\section{Surface amplification of the in-plane stress around a via}

A via of radius $a$ runs along the $z$ axis through a solid that fills $z>0$ and ends flush with the free surface $z=0$. Via and solid are linear elastic, isotropic and perfectly bonded, with the same Young's modulus $E$ and Poisson ratio $\nu<1/2$. The Lam\'e constants are
\begin{equation}
\mu=\frac{E}{2(1+\nu)},\qquad \lambda=\frac{E\nu}{(1+\nu)(1-2\nu)} .
\end{equation}
Tensile stress is positive. Displacements are measured from the state in which the surrounding solid is free of stress at the final temperature. The misfit strain $e$ is the linear strain that the via, cut free, would have relative to that solid; it is isotropic and uniform in the via and zero outside. The stress in the via therefore follows from the total strain minus $e$. Polar coordinates $r,\theta$ are centred on the via.

The plan is to find the stress deep below the surface, to remove the traction that this field would leave on the plane $z=0$, and to add the two fields.

\subsection*{Problem 1. The field deep below the surface}

Far from its end the via may be treated as infinitely long. Find the stresses inside and outside it.

\textbf{Solution.} Far from the end the strains do not depend on $z$, and the axial strain is the same at every $r$. The solid is unstrained at large $r$, so the axial strain is zero and the state is one of plane strain. With a purely radial displacement $u_r(r)$, equilibrium in each region reads
\begin{equation}
\frac{d}{dr}\left[\frac1r\frac{d(ru_r)}{dr}\right]=0 .
\end{equation}
The solution that is finite on the axis is $u_r=Ar$, and the one that decays outside is $u_r=B/r$. The radial stresses are
\begin{equation}
\sigma_r=2(\lambda+\mu)A-(3\lambda+2\mu)e\quad(r<a),\qquad
\sigma_r=-\frac{2\mu B}{r^2}\quad(r>a).
\end{equation}
Continuity of $u_r$ at $r=a$ gives $B=Aa^2$. Continuity of $\sigma_r$ then gives
\begin{equation}
A=\frac{3\lambda+2\mu}{2(\lambda+2\mu)}\,e=\frac{1+\nu}{2(1-\nu)}\,e .
\label{eq:A}
\end{equation}
Outside, $\sigma_r=2\mu\,du_r/dr$ and $\sigma_\theta=2\mu u_r/r$, because the dilatation of $B/r$ vanishes. Hence
\begin{equation}
\sigma_r^{\rm deep}=-\sigma_\theta^{\rm deep}=-\frac{Ee}{2(1-\nu)}\left(\frac ar\right)^2,\qquad \sigma_z^{\rm deep}=0\qquad(r>a).
\label{eq:deep}
\end{equation}
Inside, the axial stress is
\begin{equation}
\sigma_z^{\rm deep}=2\lambda A-(3\lambda+2\mu)e=-4\mu A=-\frac{Ee}{1-\nu}\qquad(r<a).
\label{eq:axial}
\end{equation}
A via that wants to expand ($e>0$) is compressed along its axis.

\subsection*{Problem 2. A half-space under normal traction}

The deep field has no shear stress on planes of constant $z$, but by \eqref{eq:axial} it has a normal stress there. Its removal calls for the response of a half-space to a normal surface traction. Let $\sigma_z=t(x,y)$ be prescribed on a bounded part of $z=0$, with no shear traction. Find the in-plane surface displacement.

\textbf{Solution.} Take a harmonic function $F(x,y,z)$ in $z>0$ and try
\begin{equation}
2\mu u_\alpha=(1-2\nu)\,\partial_\alpha F+z\,\partial_\alpha\partial_zF,\qquad
2\mu u_z=-2(1-\nu)\,\partial_zF+z\,\partial_z^2F ,
\label{eq:rep}
\end{equation}
where $\alpha$ stands for $x$ or $y$. Since $\nabla^2F=0$, the dilatation and the Laplacian of the displacement are
\begin{equation}
2\mu\,\nabla\!\cdot\mathbf u=-2(1-2\nu)\,\partial_z^2F,\qquad
2\mu\,\nabla^2\mathbf u=2\nabla\,\partial_z^2F .
\label{eq:dil}
\end{equation}
They satisfy the equilibrium condition $\nabla^2\mathbf u+\nabla(\nabla\!\cdot\mathbf u)/(1-2\nu)=0$. Hooke's law gives the stresses on planes of constant $z$:
\begin{equation}
\sigma_{z}=-\partial_z^2F+z\,\partial_z^3F,\qquad
\sigma_{\alpha z}=z\,\partial_\alpha\partial_z^2F .
\label{eq:sz}
\end{equation}
On the surface, away from any jump of $t$, the shear stress vanishes and the normal stress is $-\partial_z^2F$. It remains to choose $F$ so that this equals $t$. Let
\begin{equation}
F=\frac1{2\pi}\int t(x',y')\,\ln(R+z)\,dx'dy',\qquad
R^2=(x-x')^2+(y-y')^2+z^2 .
\label{eq:F}
\end{equation}
With $\rho^2=R^2-z^2$, the kernel obeys $\partial_z\ln(R+z)=1/R$ and $\rho\,\partial_\rho\ln(R+z)=1-z/R$. The second derivative along $z$ is therefore $-z/R^3$, and the in-plane Laplacian is $+z/R^3$. The kernel is harmonic, and
\begin{equation}
-\partial_z^2F=\frac1{2\pi}\int t(x',y')\,\frac{z}{R^3}\,dx'dy' .
\label{eq:solid}
\end{equation}
The factor $z\,dx'dy'/R^3$ is the solid angle of a surface element seen from $(x,y,z)$. The whole plane fills $2\pi$, and as $z\to0$ this angle is taken up by the immediate neighbourhood of $(x,y)$. The integral thus tends to $t(x,y)$ wherever $t$ is continuous, as required. The stresses vanish at infinity.

Setting $z=0$ in \eqref{eq:rep} and using $\nabla^2F=0$ gives the surface rule
\begin{equation}
2\mu u_\alpha=(1-2\nu)\,\partial_\alpha F,\qquad
(\partial_x^2+\partial_y^2)F=t .
\label{eq:rule}
\end{equation}
The in-plane displacement of the surface is the gradient of a two-dimensional potential whose source is the applied traction.

\subsection*{Problem 3. Uniform traction on a disk}

Let $t$ be constant for $r<a$ and zero for $r>a$. Find the surface stress outside the disk, and the axial stress at depth $z$ on the axis.

\textbf{Solution.} Integrating the second relation of \eqref{eq:rule} over a circle of radius $r>a$ gives $2\pi r\,\partial_rF=\pi a^2t$, so
\begin{equation}
\partial_rF=\frac{ta^2}{2r},\qquad 2\mu u_r=(1-2\nu)\frac{ta^2}{2r}\qquad(r>a,\ z=0).
\end{equation}
Outside the disk $\partial_z^2F=0$ on the surface, so by \eqref{eq:dil} the dilatation vanishes there. The in-plane stresses are again $2\mu$ times the strains:
\begin{equation}
\sigma_r=-\sigma_\theta=-\frac{(1-2\nu)t}{2}\left(\frac ar\right)^2\qquad(r>a,\ z=0).
\label{eq:disk}
\end{equation}
On the axis, \eqref{eq:solid} becomes
\begin{equation}
-\partial_z^2F=t\int_0^a\frac{z\,s\,ds}{(s^2+z^2)^{3/2}}=t\left(1-\frac{z}{\sqrt{a^2+z^2}}\right).
\end{equation}
Inserting this in \eqref{eq:sz} yields
\begin{equation}
\sigma_z(r=0,z)=t\left[1-\left(1+\frac{a^2}{z^2}\right)^{-3/2}\right].
\label{eq:decay}
\end{equation}
The bracket equals 1 at the surface and tends to $3a^2/(2z^2)$ for $z\gg a$.

\subsection*{Problem 4. The stress at the free surface}

Combine the fields to obtain the surface stress outside the via, and compare it with the deep value.

\textbf{Solution.} The deep field, continued up to $z=0$, leaves the normal stress \eqref{eq:axial} on the end of the via and none elsewhere. The surface becomes free when a field with the opposite traction is added:
\begin{equation}
t=\frac{Ee}{1-\nu}\qquad(r<a).
\label{eq:t}
\end{equation}
Because via and solid have equal constants, this second field is that of a homogeneous half-space, and \eqref{eq:disk} applies. The sum for $r>a$ is
\begin{equation}
\sigma_r=-\frac{Ee}{2(1-\nu)}\left(\frac ar\right)^2\bigl[1+(1-2\nu)\bigr],
\end{equation}
which is
\begin{equation}
\boxed{\;\sigma_r=-\sigma_\theta=-Ee\left(\frac ar\right)^2\qquad(r>a,\ z=0)\;}
\label{eq:surface}
\end{equation}
Division by \eqref{eq:deep} gives the amplification
\begin{equation}
\frac{\sigma_r(z=0)}{\sigma_r^{\rm deep}}=2(1-\nu),
\label{eq:ratio}
\end{equation}
the same at every $r>a$. It exceeds 1 for $\nu<1/2$. The Poisson ratio has dropped out of the surface stress itself. Both contributions have the same sign: a via with $e>0$ pushes the solid outward at depth, and the tensile traction that frees its compressed end moves the surrounding surface further outward.

\subsection*{Problem 5. Several vias and other cross-sections}

Show that the factor $2(1-\nu)$ also holds outside a group of parallel vias of any cross-section, all with the same $e$ and all ending at the surface.

\textbf{Solution.} Let $S$ be the total cross-section, bounded in extent, and let $\chi$ be 1 on $S$ and 0 elsewhere. With $t$ from \eqref{eq:t}, define the plane potential $\Phi(x,y)$ by
\begin{equation}
\Phi=\frac{t}{2\pi}\int_S\ln\rho\;dx'dy',\qquad(\partial_x^2+\partial_y^2)\Phi=t\chi .
\end{equation}
For the deep field try $2\mu u_\alpha=\partial_\alpha\Phi$ and $u_z=0$. From \eqref{eq:A} and \eqref{eq:axial}, $t=4\mu A$, so that $(\lambda+2\mu)t/(2\mu)=(3\lambda+2\mu)e$. Hooke's law then reduces to
\begin{equation}
\sigma_{\alpha\beta}=\partial_\alpha\partial_\beta\Phi-\delta_{\alpha\beta}\,(\partial_x^2+\partial_y^2)\Phi,\qquad \sigma_z=-t\chi .
\end{equation}
The divergence of $\sigma_{\alpha\beta}$ vanishes identically, also across the edge of $S$, so this is the deep field. Its normal stress on $z=0$ is cancelled by the traction $t\chi$. For that traction, $F$ in \eqref{eq:F} coincides with $\Phi$ at $z=0$, and \eqref{eq:rule} adds $(1-2\nu)\,\partial_\alpha\Phi$ to $2\mu u_\alpha$. The surface displacement is therefore
\begin{equation}
2\mu u_\alpha(z=0)=2(1-\nu)\,\partial_\alpha\Phi=2(1-\nu)\;2\mu u_\alpha^{\rm deep}.
\end{equation}
Outside $S$ both fields have zero dilatation at the surface, so the in-plane stresses are $2\mu$ times the in-plane strains and carry the same factor. For circular vias, the surface stress is the tensor sum of the fields \eqref{eq:surface} centred on the individual vias.

\subsection*{Problem 6. The revealed backside of a thinned wafer}

A wafer 50 $\mu$m thick contains copper vias of diameter 5 $\mu$m that end flush with its revealed, free backside. The temperature is 293 K. Copper has a linear expansion coefficient of 16.5 ppm/K at 293 K (compiled value, Kaye and Laby Online). The model assumes that this coefficient is constant over the temperature interval, that the wafer has an expansion coefficient of 2.5 ppm/K, that the stress-free temperature is 473 K, and that via and wafer share $E=130$ GPa and $\nu=0.28$.

(a) Find the stress around a single via at the backside and at depth. (b) Find the radius within which $|\sigma_r|$ exceeds 20 MPa. (c) Two vias stand at a pitch of 20 $\mu$m. Find the stress midway between them at the backside.

\textbf{Solution.} The backside is taken as the surface of a half-space. By \eqref{eq:decay}, the corrective axial stress on the via axis has fallen to 0.37\,\% of $t$ at the depth of the front face. The separate correction that belongs to the front face is left out.

(a) The misfit strain is
\begin{equation}
e=(\alpha_{\rm Cu}-\alpha_{\rm wafer})(T-T_0)=-0.252\,\% .
\end{equation}
It is negative: on cooling the via shrinks more than the wafer. The radial stress outside is then tensile and the hoop stress compressive, with equal magnitudes. Equations \eqref{eq:surface} and \eqref{eq:deep} give the following values of $\sigma_r=-\sigma_\theta$, the first row being the limit $r\to a$ from outside.

\begin{center}
\begin{tabular}{ccc}
\hline
$r$ ($\mu$m) & backside (MPa) & deep (MPa)\\
\hline
2.50 & 328 & 228\\
5 & 81.9 & 56.9\\
10 & 20.5 & 14.2\\
\hline
\end{tabular}
\end{center}

The ratio of the two columns is $2(1-\nu)=1.44$.

(b) Setting $|\sigma_r|=\sigma_{\rm c}$ in \eqref{eq:surface} gives
\begin{equation}
r_{\rm c}=a\sqrt{\frac{E|e|}{\sigma_{\rm c}}}=10.1\ \mu\mathrm m
\end{equation}
at the backside. The deep field gives 8.43 $\mu$m. The radii differ by the factor $\sqrt{2(1-\nu)}=1.20$, so a limit radius taken from the plane-strain field is too small for the backside.

The plot below shows $\sigma_r$ outside a single via of diameter 5 $\mu$m at the backside and at depth, for $E=130$ GPa, $\nu=0.28$ and $e=-0.252\,\%$. On the logarithmic stress axis the two curves keep a constant vertical distance, which is the factor $2(1-\nu)$. The backside curve therefore meets the limit $\sigma_{\rm c}$ farther from the via, at 10.1 $\mu$m instead of 8.43 $\mu$m.

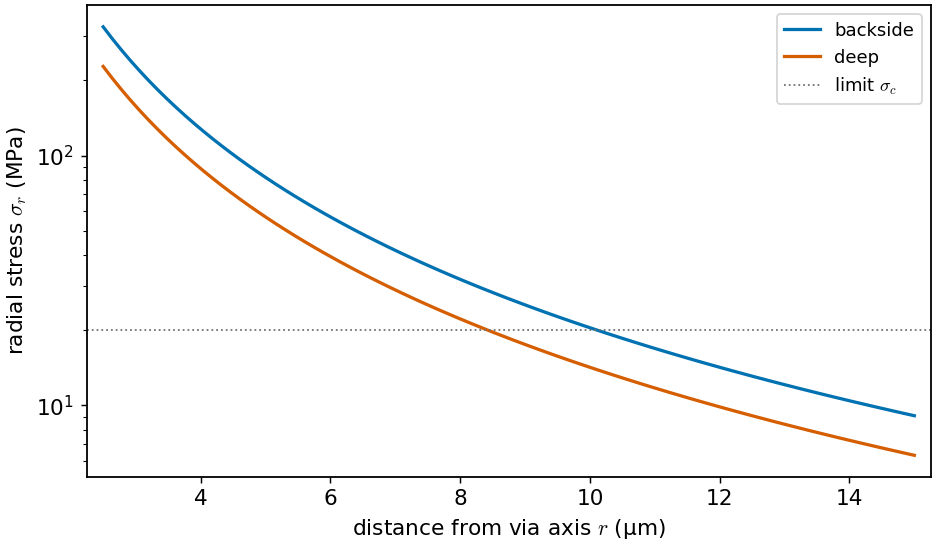

(c) Let $x$ run from the centre of one via to the centre of the other, and let $p$ be the pitch. On this line the radial directions of both vias lie along $x$, and by Problem 5 the stresses add:
\begin{equation}
\sigma_x=-\sigma_y=-Ee\,a^2\left[\frac1{x^2}+\frac1{(p-x)^2}\right]\qquad(a<x<p-a).
\end{equation}
Midway, at $x=p/2$,
\begin{equation}
\sigma_x=-\sigma_y=-\frac{8Ee\,a^2}{p^2}=41.0\ \mathrm{MPa}.
\end{equation}
The bracket is convex and symmetric about $x=p/2$, so this is the smallest value on the line between the vias. It lies above the limit of part (b), and the whole line between the two vias therefore exceeds that limit. These stresses are those of the model with its assumed elastic constants, wafer expansion and stress-free temperature.